\section*{Emission during stress and the weight of a defect cluster}

\subsection*{Statement}

A time-dependent defect spectroscopy map records single emission events against emission time $t$ and step height. Summed over step height and normalised to one stress--recovery cycle, the cluster of one defect has the density
\begin{equation}
g(\ln t)=W\,\frac{t}{t_{\mathrm e}}\,e^{-t/t_{\mathrm e}}
\label{eq:cluster}
\end{equation}
per unit $\ln t$. Its peak lies at $t=t_{\mathrm e}$ and has height $W/e$. Here $t_{\mathrm e}$ is the mean emission time at the recovery bias, $t$ is counted from the end of stress, and $W$ is the probability that the defect is charged at that moment.

If emission during stress is neglected, a stress of duration $t_{\mathrm s}$ gives
\begin{equation}
W_0=1-e^{-x},\qquad x=\frac{t_{\mathrm s}}{t_{\mathrm c}},
\label{eq:w0}
\end{equation}
where $t_{\mathrm c}$ is the mean capture time at the stress bias. Let $t_{\mathrm e}^{*}$ be the mean emission time at the stress bias and $r=t_{\mathrm c}/t_{\mathrm e}^{*}$. To first order in $r$, emission during stress changes the weight to
\begin{equation}
W_1=1-e^{-x}-r\left[1-(1+x)e^{-x}\right].
\label{eq:w1}
\end{equation}
The correction lowers the cluster as a whole and leaves its shape and peak position unchanged.

The premises are a two-state defect with constant rates at each bias, instantaneous bias switching, an empty defect at the start of every stress, no capture during recovery, and detection of every emission event.

\subsection*{Size in a SiON pMOSFET}

Take a hole trap with $t_{\mathrm e}=$ 10 ms at the recovery bias and $t_{\mathrm c}=$ 1 ms at the stress bias. The emission time at the stress bias is a separate parameter of the model; it is assumed to be $t_{\mathrm e}^{*}=$ 10 ms, so that $r=$ 0.10. The table compares the uncorrected weight, the first-order weight and the full weight $W$ of equation~(\ref{eq:full}). Its last column is the first-order reduction relative to $W_0$.

\begin{center}
\begin{tabular}{ccccc}
\hline
$t_{\mathrm s}$ (ms) & $W_0$ & $W_1$ & $W$ & $(W_0-W_1)/W_0$ (\%)\\
\hline
0.1 & 0.0952 & 0.0947 & 0.0947 & 0.492\\
1 & 0.6321 & 0.6057 & 0.6065 & 4.18\\
10 & 1.0000 & 0.9000 & 0.9091 & 10.0\\
\hline
\end{tabular}
\end{center}

After the longest stress in the table, the peak height per unit $\ln t$ is 0.3679 without the correction, 0.3311 to first order and 0.3344 in full. The peak stays at 10 ms in all three cases.

\subsection*{Proof of the shape}

At the recovery bias a charged defect emits at the constant rate $1/t_{\mathrm e}$. Given that it is charged at the end of stress, its emission time therefore has the density $e^{-t/t_{\mathrm e}}/t_{\mathrm e}$ per unit $t$, whatever happened during stress. Since $dt=t\,d(\ln t)$, multiplication by $t$ converts this to a density per unit $\ln t$, and multiplication by $W$ gives equation~(\ref{eq:cluster}). Differentiation yields
\begin{equation}
\frac{dg}{d\ln t}=g\left(1-\frac{t}{t_{\mathrm e}}\right).
\end{equation}
The slope is positive below $t_{\mathrm e}$ and negative above it, so the maximum is at $t_{\mathrm e}$, with height $W/e$. The integral of $g$ over all $\ln t$ is $W$.

\subsection*{Where the assumption enters}

The stress history enters the cluster through $W$ alone. Let $p(s)$ be the probability that the defect is charged after a time $s$ of stress. Capture fills an empty defect and emission empties a charged one:
\begin{equation}
\frac{dp}{ds}=\frac{1-p}{t_{\mathrm c}}-\frac{p}{t_{\mathrm e}^{*}},\qquad p(0)=0.
\label{eq:rate}
\end{equation}
Neglecting emission during stress means deleting the last term. The solution at $s=t_{\mathrm s}$ is then equation~(\ref{eq:w0}). With the term kept, the solution is
\begin{equation}
W=\frac{1-e^{-(1+r)x}}{1+r}=\int_0^x e^{-u}\,e^{-ru}\,du .
\label{eq:full}
\end{equation}

The integral has a direct reading. Let two independent random clocks run during stress, one ringing at the capture rate and one at the emission rate. A capture ring fills the defect if it is empty, and an emission ring empties it if it is charged; otherwise a ring has no effect. The defect ends the stress charged if a capture ring has occurred and no emission ring has followed the last one. If that last capture ring lies a time $u\,t_{\mathrm c}$ before the end of stress, its density in $u$ is $e^{-u}$, and the emission clock has stayed silent since then with probability $e^{-ru}$. Recapture after an emission is included, because it is itself a later capture ring.

\subsection*{Proof of the first correction}

Expand the second exponential in equation~(\ref{eq:full}) as $e^{-ru}=1-ru+\dots$ and integrate term by term. The first term gives $W_0$. The second gives
\begin{equation}
-r\int_0^x u\,e^{-u}\,du=-r\left[1-(1+x)e^{-x}\right],
\end{equation}
which proves equation~(\ref{eq:w1}). The integrand $u\,e^{-u}$ is positive for $u>0$, so the correction is negative for every $x>0$.

The error of the first-order result can be bounded. For $ru\ge 0$, the exponential $e^{-ru}$ lies between $1-ru$ and $1-ru+r^2u^2/2$. Hence
\begin{equation}
0\le W-W_1\le\frac{r^2}{2}\int_0^x u^2e^{-u}\,du<r^2,
\end{equation}
because the last integral tends to 2 from below as $x\to\infty$. In the setting above this bound is 0.010.

\subsection*{Short and long stress}

Division of the correction by $W_0$ gives the relative reduction
\begin{equation}
\frac{W_0-W_1}{W_0}=r\left(1-\frac{x}{e^x-1}\right).
\end{equation}
For $x\to 0$ it approaches $rx/2=t_{\mathrm s}/(2t_{\mathrm e}^{*})$. The capture time drops out: after a short stress, the last capture lies on average half the stress time in the past, and emission can act over that interval. For $x\to\infty$ the relative reduction approaches $r=t_{\mathrm c}/t_{\mathrm e}^{*}$. A long stress therefore does not remove the correction; it brings the correction to its saturation value.

The relative reduction first grows in proportion to the stress time and then levels off at $r$. The figure shows it to first order against $t_{\mathrm s}$, together with its two limits, for fixed $t_{\mathrm c}=$ 1 ms and $t_{\mathrm e}^{*}=$ 10 ms. The limits cross at $t_{\mathrm s}=2t_{\mathrm c}$, and the curve passes below the crossing as it bends from one to the other.

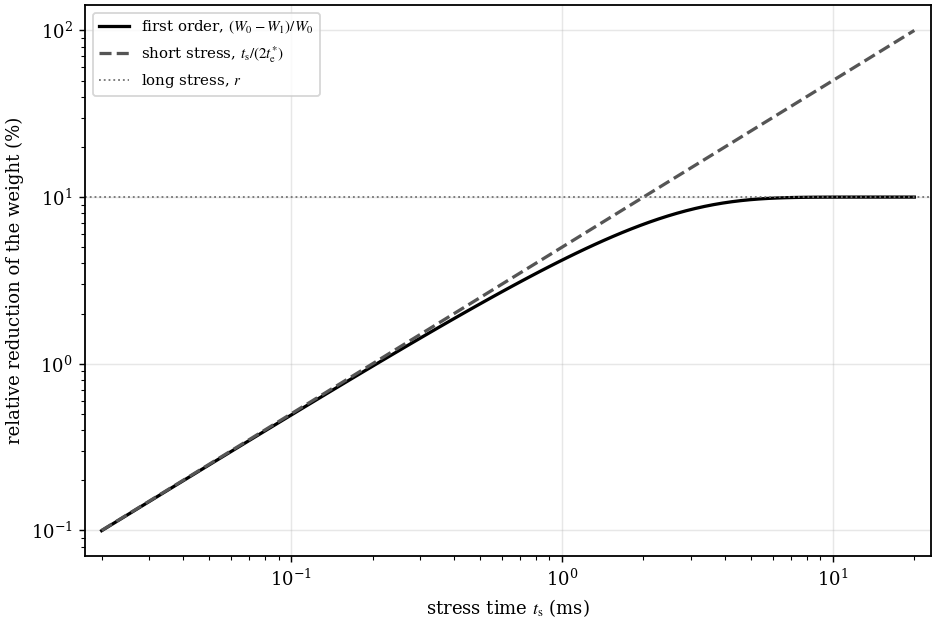

\subsection*{Consequence for the extracted capture time}

Equation~(\ref{eq:full}) can be written as
\begin{equation}
W=W_\infty\left(1-e^{-t_{\mathrm s}/\tau}\right),\qquad
W_\infty=\frac{1}{1+r},\qquad
\tau=\frac{t_{\mathrm c}}{1+r}.
\end{equation}
If the cluster weight is normalised to its saturation value and fitted by one exponential, the fit returns $\tau$ instead of $t_{\mathrm c}$. In the setting above, $\tau=$ 0.909 ms, which is 9.09\% below $t_{\mathrm c}$. The absolute saturation weight, here $W_\infty=$ 0.909, supplies the missing information:
\begin{equation}
t_{\mathrm c}=\frac{\tau}{W_\infty},\qquad
t_{\mathrm e}^{*}=\frac{\tau}{1-W_\infty}.
\end{equation}
The dependence of the cluster weight on stress time thus determines both time constants at the stress bias, while the peak position determines $t_{\mathrm e}$ at the recovery bias.